AVALANCHE CHARGE PER CYCLE IN A DEEPLY DEPLETED STORAGE CAPACITOR

A gate pulse starts in accumulation and rises so fast that thermal generation supplies no electrons to the p-type surface. How much charge must avalanche supply before the pulse ends? You will find the answer twice, first from fields and then from energy.

Setup and conventions

All charges and energies are per unit area, and q is the positive elementary charge. The silicon has uniform acceptor density Na and permittivity εs. An insulator of capacitance Cox, containing the storage layer, separates it from the gate. The gate voltage Vg is measured from the grounded back contact. The band bending ψ is the surface potential minus the potential of the neutral bulk.

The flat-band voltage Vfb is the gate voltage at which ψ and the silicon charge vanish. Trapped electrons enter through Vfb, which they make more positive. Until injection is treated below, Vfb is constant within a cycle.

Two positive magnitudes describe the negative silicon charge: Qd for the ionised acceptors and Qn for the electrons at the surface. Surface breakdown is modelled as a clamp: avalanche adds electrons as needed to keep ψ from exceeding Vbr. Each cycle runs from accumulation, where Qn = 0, up to Vmax and back. The result to be derived, for Vmax ≥ Von, is

  Qav = Cox (Vmax − Von)
  Von = Vfb + Vbr + √(2 q εs Na Vbr) / Cox
  Jav = f Qav

Here Qav is the avalanche electron charge reaching the surface per cycle, f is the pulse frequency, and Jav is the cycle-averaged arrival rate of that charge. For Vmax below Von, Qav is zero.

ROUTE A: FIELDS AND CHARGE BALANCE

Step 1. Let x be the depth below the surface and W the depletion depth. Between 0 and W the charge density is −q Na; beyond W the field is zero. Gauss's law gives the field pointing into the silicon:

  E(x) = q Na (W − x) / εs

Integrating from 0 to W gives

  ψ = q Na W² / (2 εs)

Since Qd = q Na W, eliminating W gives

  Qd = √(2 q εs Na ψ)

Step 2. The electrons form a sheet of zero thickness at the surface, so they add no potential drop inside the silicon. They do add to the insulator field. Relative to flat band, the insulator drop changes by (Qd + Qn)/Cox, so

  Vg = Vfb + ψ + (Qd + Qn)/Cox

Pause and predict: while Qn = 0, at what gate voltage does avalanche begin?

It begins when ψ reaches Vbr. Putting ψ = Vbr and Qn = 0 into the two equations gives Vg = Von, with the expression stated above.

Step 3. Raise Vg further. The clamp holds ψ at Vbr, and therefore holds Qd fixed as well.

Pause and predict: which charge now balances the additional gate charge?

The electron sheet must do so. Subtracting the voltage equation at Von from the same equation at Vg leaves

  Vg − Von = Qn / Cox

At the top of the pulse, Qn = Cox (Vmax − Von).

Step 4. On the falling edge, Qn is at first unchanged, so ψ + Qd(ψ)/Cox must fall. This sum increases with ψ, so ψ drops below Vbr and avalanche stops. Let the electrons remain at the surface until Vg is below Von. Their later removal cannot restart avalanche, because there even an empty surface has ψ < Vbr. Accumulation removes all of them before the next rise. Each cycle therefore delivers Qav once, and f cycles per unit time give Jav = f Qav.

ROUTE B: ENERGY RELEASED BY SEPARATING A PAIR

Step 1. Write the electrostatic energy minus the work supplied by the gate source. The silicon field stores

  ∫₀ᵂ ½ εs E² dx = q² Na² W³ / (6 εs) = Qd³ / (6 εs q Na)

The insulator contributes a quadratic term in the total silicon charge. Fixed trapped charge and contact potentials contribute a linear term, whose coefficient is Vfb by the definition of flat band. Apart from a constant,

  Ω = (Qd + Qn)²/(2 Cox) + Qd³/(6 εs q Na) − (Vg − Vfb)(Qd + Qn)

Step 2. Holes move freely at the depletion edge, so Qd adjusts until ∂Ω/∂Qd = 0:

  (Qd + Qn)/Cox + Qd²/(2 εs q Na) = Vg − Vfb

Pause and predict: if avalanche sends an electron to the surface and a hole to the back contact, how much electrostatic energy is released per unit charge?

It is the decrease of Ω with Qn:

  −∂Ω/∂Qn = Vg − Vfb − (Qd + Qn)/Cox

By the equilibrium condition, this equals Qd²/(2 εs q Na), which is the band bending. The clamp is thus an energy threshold: electrons accumulate when the released energy per unit charge reaches Vbr, and their number then adjusts to hold it there.

Step 3. Set the released energy per unit charge equal to Vbr. The two expressions for it give

  Qd = √(2 εs q Na Vbr)
  Qd + Qn = Cox (Vg − Vfb − Vbr)

Pause and predict: what remains when the first line is subtracted from the second?

  Qn = Cox (Vg − Vfb − Vbr) − √(2 εs q Na Vbr) = Cox (Vg − Von)

Setting Qn = 0 identifies the onset, and setting Vg = Vmax gives Qav. On the falling edge the released energy per unit charge drops below threshold, so no new pairs are added. With the surface emptied once per cycle, the average is again Jav = f Cox (Vmax − Von).

WHAT EACH ROUTE ASSUMES

Both routes assume linear dielectrics, uniform doping, a sharp depletion edge, a zero-thickness electron sheet, no thermal generation, a constant clamp Vbr, and electron removal below Von that is complete before the next rise. Both use the same depletion field E(x).

Route A also assumes that the potential drops add around the gate circuit, with no resistive drop in the bulk. It obtains the electron charge from the voltage balance.

Route B also assumes a depletion edge in mechanical equilibrium at each instant. It obtains the electron charge from an energy threshold, without adding potential drops around the circuit.

FROM AVALANCHE CHARGE TO INJECTED CHARGE

Let p < 1 be the probability that an avalanche electron arriving at the surface enters the insulator. If G is the total charge arriving in one cycle, pG is injected and Qn = (1 − p)G remains.

Pause and predict: does injection leave the total avalanche charge unchanged?

Not in general. Let the insulator have uniform permittivity, and let γ be the distance of the injected charge from the gate divided by the insulator thickness. Charge that reaches the gate has γ = 0. The flat-band shift during the pulse is γpG/Cox, so Qn = Qav − γpG, where Qav uses the value of Vfb at the start of the cycle. Equating the two expressions for Qn gives

  G = Qav / [1 − p(1 − γ)]

The injected current density is therefore

  Jinj = p f Qav / [1 − p(1 − γ)]

To first order in p, this is p Jav. Since γ lies between 0 and 1, the relative correction lies between zero and p/(1 − p).

A CAPACITOR WITH A SHIFTED FLAT BAND

Take a model capacitor with a 20 nm insulator and Na = 10¹⁷ cm⁻³. Its assumed relative permittivities are 4 for the insulator and 12 for the silicon. The assumed clamp is Vbr = 10 V, and the assumed flat-band voltage before trapping is −1 V. Trapped electrons have shifted it by +3 V, to 2.0 V. Pulses run from −5 V to 20 V at 10⁴ s⁻¹. The lower level is below the shifted flat band, so each cycle still begins in accumulation.

Pause and predict: by how much does the onset voltage move?

It moves by the full flat-band shift, because neither Vbr nor the depletion charge at the clamp has changed. The calculated values are:

  Cox = 1.77 × 10⁻⁷ F/cm²
  Von before trapping = 12.3 V
  Von after trapping = 15.3 V
  Qav before trapping = 1.36 × 10⁻⁶ C/cm²
  Qav after trapping = 8.33 × 10⁻⁷ C/cm²
  Jav after trapping = 0.00833 A/cm²

The loss of charge per cycle is Cox times the shift. The remaining fraction is 0.611. Raising Vmax by 3 V restores the original avalanche charge.

Before and after trapping, Qav follows the same course against Vmax, displaced by 3 V, with the insulator thickness held at 20 nm, Na at 10¹⁷ cm⁻³ and Vbr at 10 V. Each curve is zero up to its own Von and then rises with slope Cox. The vertical line marks the 20 V pulse, where the gap between the curves is the charge lost per cycle.

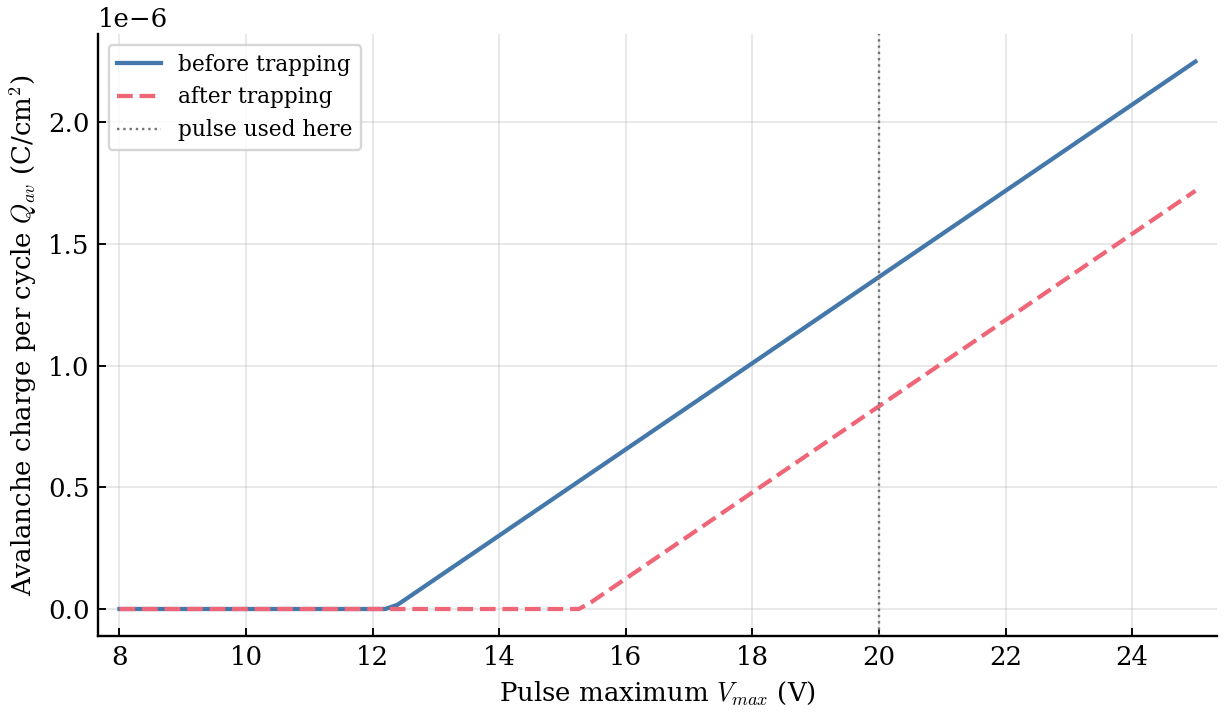

With an assumed injection probability p = 10⁻⁵, the first-order injected current density is 8.33 × 10⁻⁸ A/cm². The relative correction derived above is at most 1.00 × 10⁻⁵. At fixed Vmax, a further flat-band shift of 4.70 V would bring Von up to Vmax and reduce the avalanche charge to zero.